Eigenvalue equation of TE modes in an asymmetric slab

STATEMENT

A core of index n₁ fills 0 < x < h. A substrate of index n_s fills x < 0 and a cover of index n_c fills x > h, with n₁ larger than both. The layers are lossless, isotropic, nonmagnetic and uniform along y and z. A TE mode has the electric field E(x) exp[i(βz − ωt)] along y. With the vacuum wavelength λ, k₀ = 2π/λ and the effective index N = β/k₀, define

κ = k₀ √(n₁² − N²), γ_i = k₀ √(N² − n_i²), i = s, c.

The guided mode TE_m, which decays in both outer layers, satisfies

κh = mπ + arctan(γ_s/κ) + arctan(γ_c/κ), m = 0, 1, 2, …

with max(n_s, n_c) < N < n₁. Each arctangent lies between 0 and π/2, and m is the number of zeros of E.

The response of N follows from the effective thickness and the shares of ∫E² dx in the layers:

h_eff = h + 1/γ_s + 1/γ_c
Γ_i = κ² / [(κ² + γ_i²) γ_i h_eff] for i = s, c; Γ₁ = 1 − Γ_s − Γ_c

∂N/∂h = (n₁² − N²)/(N h_eff)
∂N/∂λ = −(h/λ) ∂N/∂h
∂N/∂n_j = (n_j/N) Γ_j for j = 1, s, c

Each derivative holds the other parameters fixed; the one in λ therefore holds the indices fixed. For a cover change of any size, from n_c to n_c′, TE₀ obeys

N′² ≥ N² + Γ_c (n_c′² − n_c²),

provided the right side exceeds n_s² and n_c′².

QUESTION

A model nitride core 400 nm thick lies between two oxide layers at λ = 1310 nm. The assumed indices are 2.00 for the core and 1.45 for both oxides. How does N of TE₀ respond to each of these changes, made separately from the same starting state?

A. The core becomes 10 nm thicker.
B. The wavelength rises to 1340 nm, with the indices held fixed.
C. The core index rises by 0.01.
D. The cover index rises by 0.01.
E. The cover oxide is replaced by a gas of assumed index 1.00.

The starting state has N = 1.7873, h_eff = 799 nm, Γ₁ = 0.788 and Γ_c = 0.106. Since k₀h √(n₁² − n_s²) = 2.64 is below π, TE₀ is its only guided TE mode.

PREDICTION BY REASONING

Write the eigenvalue equation as P = 0, with

P = κh − arctan(γ_s/κ) − arctan(γ_c/κ) − mπ.

Raising N lowers κ and raises both γ_i, so P falls. A change that raises P at fixed N must therefore be answered by a higher N.

A. A thicker core raises κh. N rises.

B. A longer wavelength lowers k₀ and hence κh, while the ratios γ_i/κ stay fixed. N falls. The equation contains h and λ through h/λ alone, so this change equals a core thinner by 8.96 nm at the old wavelength. This is less than the thickness added in A, so to first order the fall is smaller than the rise in A.

C. A higher core index raises κ at fixed N. This raises κh and lowers both arctangents. N rises.

D. A higher cover index lowers γ_c at fixed N. N rises, but less than in C to first order: both the index n_j and the share Γ_j that weight the change are smaller in the cover than in the core.

E. A lower cover index raises γ_c. N falls. The inequality for TE₀ limits the size of the fall without assuming a small change.

PREDICTION BY CALCULATION

For A to D, the first value is the derivative times the change. For E, it is the lowest change allowed by the inequality. The second value comes from solving the eigenvalue equation again.

A. ΔN: predicted 0.00564; solved 0.00554.
B. ΔN: predicted -0.00517; solved -0.00513.
C. ΔN: predicted 0.00882; solved 0.00884.
D. ΔN: predicted 0.00086; solved 0.00087.
E. ΔN: lower bound -0.03301; solved -0.02392.

All five signs agree with the reasoning. The solved fall in B is smaller than the rise in A, and the rise in D is smaller than that in C. In E, the starting slope times the full index change would give -0.03871, a larger fall than the solved one. The slope ∂N/∂n_c is 0.0860 at the start of this change and 0.0322 at its end. These values belong to the model with the assumed indices.

The cover index n_c′ is varied for the core of 400 nm at λ = 1310 nm, with the core index held at 2.00 and the substrate index at 1.45; the curves show the change ΔN of TE₀ from the starting state. The solved curve touches the lower bound and the line of starting slope at n_c′ = 1.45 and lies above both on either side. Towards the gas it flattens, so the solved fall stays smaller than either estimate.

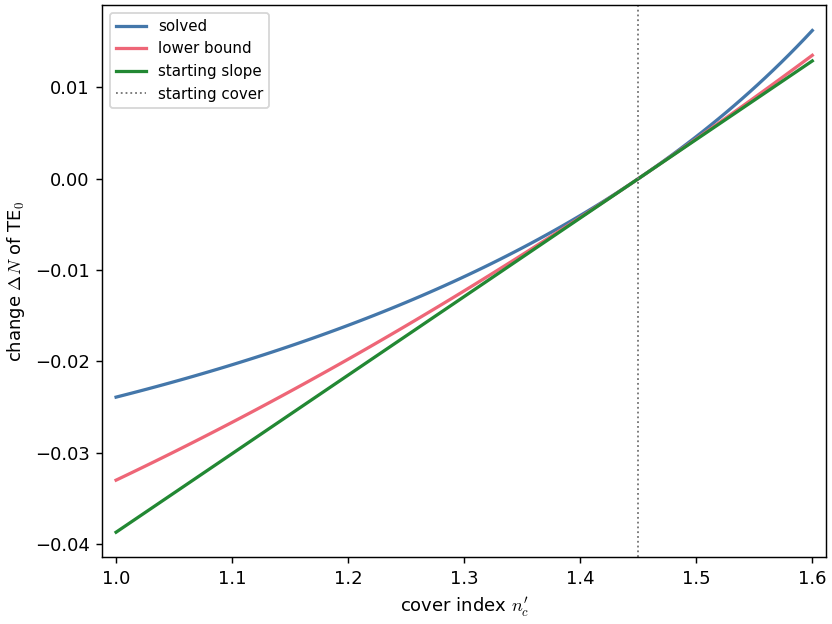

PROOF OF THE EIGENVALUE EQUATION

Maxwell's equations give, in each layer,

E″ + k₀²(n² − N²)E = 0.

The tangential fields E and H_z are continuous. Since H_z = E′/(iωμ₀), E′ is continuous too.

Decay on both sides requires N > n_s and N > n_c. Multiplying the mode equation by E and integrating over x gives

∫E′² dx = k₀² ∫(n² − N²)E² dx.

The left side is positive, so n² − N² must be positive somewhere, which requires N < n₁. The field is then

E = A cos φ exp(γ_s x) for x < 0,
E = A cos(κx − φ) for 0 < x < h,
E = A cos(κh − φ) exp[−γ_c(x − h)] for x > h.

This form makes E continuous. Continuity of E′ at x = 0 gives κ tan φ = γ_s. Hence φ = arctan(γ_s/κ), since adding π to φ merely changes the sign of A. At x = h it gives κ tan(κh − φ) = γ_c, so

κh − φ = mπ + arctan(γ_c/κ).

This is the stated equation. A negative m would make κh negative, because the two arctangents add to less than π. Across the core, the phase κx − φ runs from −φ to mπ + arctan(γ_c/κ). It passes m odd multiples of π/2, and the outer fields have no zeros, so E has m zeros.

PROOF OF THE RESPONSE

At fixed k₀ and indices, ∂κ/∂N = −k₀²N/κ and ∂γ_i/∂N = k₀²N/γ_i. Therefore

∂ arctan(γ_i/κ)/∂N = k₀²N/(κγ_i),
∂P/∂N = −k₀²N h_eff/κ.

For any parameter p, P = 0 gives ∂N/∂p = −(∂P/∂p)/(∂P/∂N). The required derivatives at fixed N are

∂P/∂h = κ,
∂P/∂n_i = k₀² n_i κ/[γ_i(κ² + γ_i²)] for i = s, c,
∂P/∂n₁ = (k₀² n₁/κ)[h + Σ_i γ_i/(κ² + γ_i²)].

Division gives the stated derivatives, once the Γ_j are identified as shares. Integrating the field above gives

core: (A²/2)[h + Σ_i γ_i/(κ² + γ_i²)],
outer layer i: (A²/2) κ²/[γ_i(κ² + γ_i²)].

Their sum is A²h_eff/2, which confirms the shares. Because N depends on h and λ through h/λ alone, λ ∂N/∂λ = −h ∂N/∂h.

For the inequality, write the mode equation as E″/k₀² + n²E = N²E. P falls when m rises, so TE₀ has the largest N. By the Rayleigh–Ritz principle, its N² is the maximum over trial fields of

∫(n²E² − E′²/k₀²) dx / ∫E² dx,

whenever a trial value exceeds the squared indices of both outer layers. With the new cover, the old TE₀ field gives N² + Γ_c(n_c′² − n_c²). The new N′² cannot be smaller.